\section*{Inferring facet tilt and planarisation thickness from groove depths}

\subsection*{Question}

Silicon grows selectively from long parallel windows separated by oxide stripes of width $m$. Growth on the horizontal (001) surface has normal rate $v_0$; the two facets bounding each silicon stripe have tilt $A$ from the horizontal, with $0<A<\pi/2$, and normal rate $v_f$. Both rates are constant and equal in all windows, also after neighbouring stripes merge. The oxide is treated as having no thickness, nothing nucleates on it, and the facets start at the window edges.

Let $h=v_0t$ be the thickness in the window and $d$ the depth of the V-groove below the (001) surface after merging. The following readings were made for this exercise:

\begin{center}
\begin{tabular}{lcccccc}
$h$ ($\mu$m) & 3.00 & 4.00 & 5.00 & 6.00 & 7.00 & 8.00\\
$d$ ($\mu$m) & 2.39 & 1.98 & 1.61 & 1.24 & 0.83 & 0.44
\end{tabular}
\end{center}

Each depth has standard error $\sigma=0.02\,\mu$m. The oxide width is $m=5.00\pm0.02\,\mu$m. These errors are independent, and $h$ is taken as exact. Find $A$, $r=v_f/v_0$ and the thickness $h_p$ at which the groove disappears, with their standard errors.

\subsection*{Solution}

\paragraph{1. Groove depth.}
Measure $x$ from a window edge across the oxide and $z$ upwards from the oxide. The facet has outward normal $(\sin A,\cos A)$ and passes through the window edge at $t=0$, so at time $t$ it lies on
\begin{equation}
x\sin A+z\cos A=v_ft=rh .
\end{equation}
Its foot, at $z=0$, reaches the middle of the oxide, $x=m/2$, when
\begin{equation}
h_m=\frac{m\sin A}{2r}.
\end{equation}
The facet from the opposite window is its mirror image. After merging, the groove bottom therefore lies at $x=m/2$ and height $z_b=(rh-\tfrac12m\sin A)/\cos A$. Its depth $d=h-z_b$ is
\begin{equation}
d=d_0-sh,\qquad d_0=\frac m2\tan A,\qquad s=\frac{r}{\cos A}-1 .
\end{equation}
The groove closes if $s>0$, that is, if $v_f>v_0\cos A$. Setting $d=0$ gives
\begin{equation}
h_p=\frac{d_0}{s}=\frac{m\,v_0\sin A}{2(v_f-v_0\cos A)} .
\end{equation}

\paragraph{2. Straight-line fit.}
With $n=6$ readings, means $\bar h,\bar d$ and $S=\sum_i(h_i-\bar h)^2$, least squares gives
\begin{equation}
s=-\frac{\sum_i(h_i-\bar h)(d_i-\bar d)}{S},\qquad d_0=\bar d+s\bar h .
\end{equation}
The readings yield $s=0.3877$ and $d_0=3.547\,\mu$m. The sum of squared residuals divided by $\sigma^2$ is 1.8, below its expected value $n-2=4$.

\paragraph{3. Model parameters.}
Inverting the expressions for $d_0$ and $s$,
\begin{equation}
A=\arctan\frac{2d_0}{m},\qquad r=(1+s)\cos A .
\end{equation}
Hence $A=54.83^\circ$, $r=0.799$ and $h_p=9.15\,\mu$m. Merging occurs at $h_m=2.56\,\mu$m. All readings lie between $h_m$ and $h_p$, where the straight line applies.

How far beyond the last reading must growth continue before the groove disappears? The plot shows the readings and the fitted depth $d=d_0-sh$, with $d_0=3.547\,\mu$m and $s=0.3877$ held fixed and the depth set to zero once the groove has closed. The readings lie close to the line, which reaches zero at $h_p$, a further 1.15 $\mu$m of thickness after the last of them.

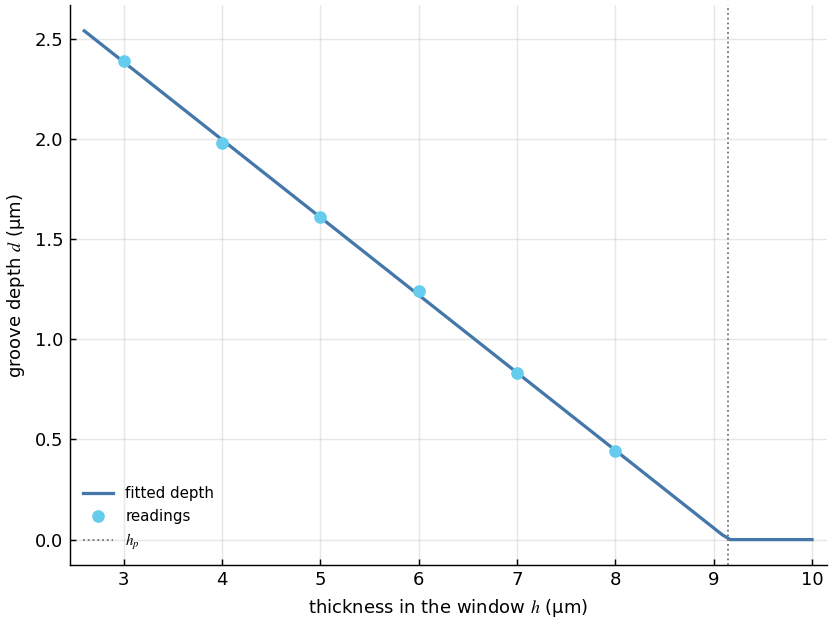

\paragraph{4. Errors of the fit.}
The errors of $\bar d$ and $s$ are uncorrelated because $\sum_i(h_i-\bar h)=0$. From $\delta d_0=\delta\bar d+\bar h\,\delta s$ it follows that
\begin{equation}
\begin{aligned}
\operatorname{Var}s&=\frac{\sigma^2}{S},\qquad
\operatorname{Cov}(d_0,s)=\frac{\sigma^2\bar h}{S},\\
\operatorname{Var}d_0&=\sigma^2\left(\frac1n+\frac{\bar h^2}{S}\right).
\end{aligned}
\end{equation}
The standard errors are 0.0048 for $s$ and 0.028 $\mu$m for $d_0$.

\paragraph{5. Errors of the parameters.}
To first order, differentiating the inversion formulas gives
\begin{equation}
\begin{aligned}
\delta A&=\sin A\cos A\left(\frac{\delta d_0}{d_0}-\frac{\delta m}{m}\right),\\
\delta r&=\cos A\,\delta s-r\sin^2A\left(\frac{\delta d_0}{d_0}-\frac{\delta m}{m}\right).
\end{aligned}
\end{equation}
Write $\sigma_m$ for the standard error of $m$ and $q^2=\operatorname{Var}d_0/d_0^2+\sigma_m^2/m^2$. Then
\begin{equation}
\begin{aligned}
\sigma_A&=q\sin A\cos A,\\
\sigma_r^2&=\cos^2A\operatorname{Var}s+r^2q^2\sin^4A\\
&\quad-\frac{2r\cos A\sin^2A}{d_0}\operatorname{Cov}(d_0,s).
\end{aligned}
\end{equation}
The formula for $\sigma_A$ is in radians. The covariance term is negative: a common rise of $d_0$ and $s$ changes $r$ in opposite directions.

For the planarisation thickness, $\delta h_p=(\delta d_0-h_p\,\delta s)/s$, and therefore
\begin{equation}
\sigma_{h_p}=\frac{\sigma}{s}\sqrt{\frac1n+\frac{(h_p-\bar h)^2}{S}} .
\end{equation}
The oxide width drops out because $h_p=d_0/s$ is the zero of the fitted line. Its error affects $A$ and $r$, but not this estimate of $h_p$.

\paragraph{6. Result.}
\begin{equation}
\begin{aligned}
A&=(54.83\pm0.24)^\circ,\\
r&=0.799\pm0.003,\\
h_p&=(9.15\pm0.05)\,\mu\mathrm{m}.
\end{aligned}
\end{equation}
In a cubic crystal the angle between (111) and (001) is $\arccos(1/\sqrt3)=54.74^\circ$. The inferred tilt differs from it by less than one standard error, so the readings are compatible with (111) facets.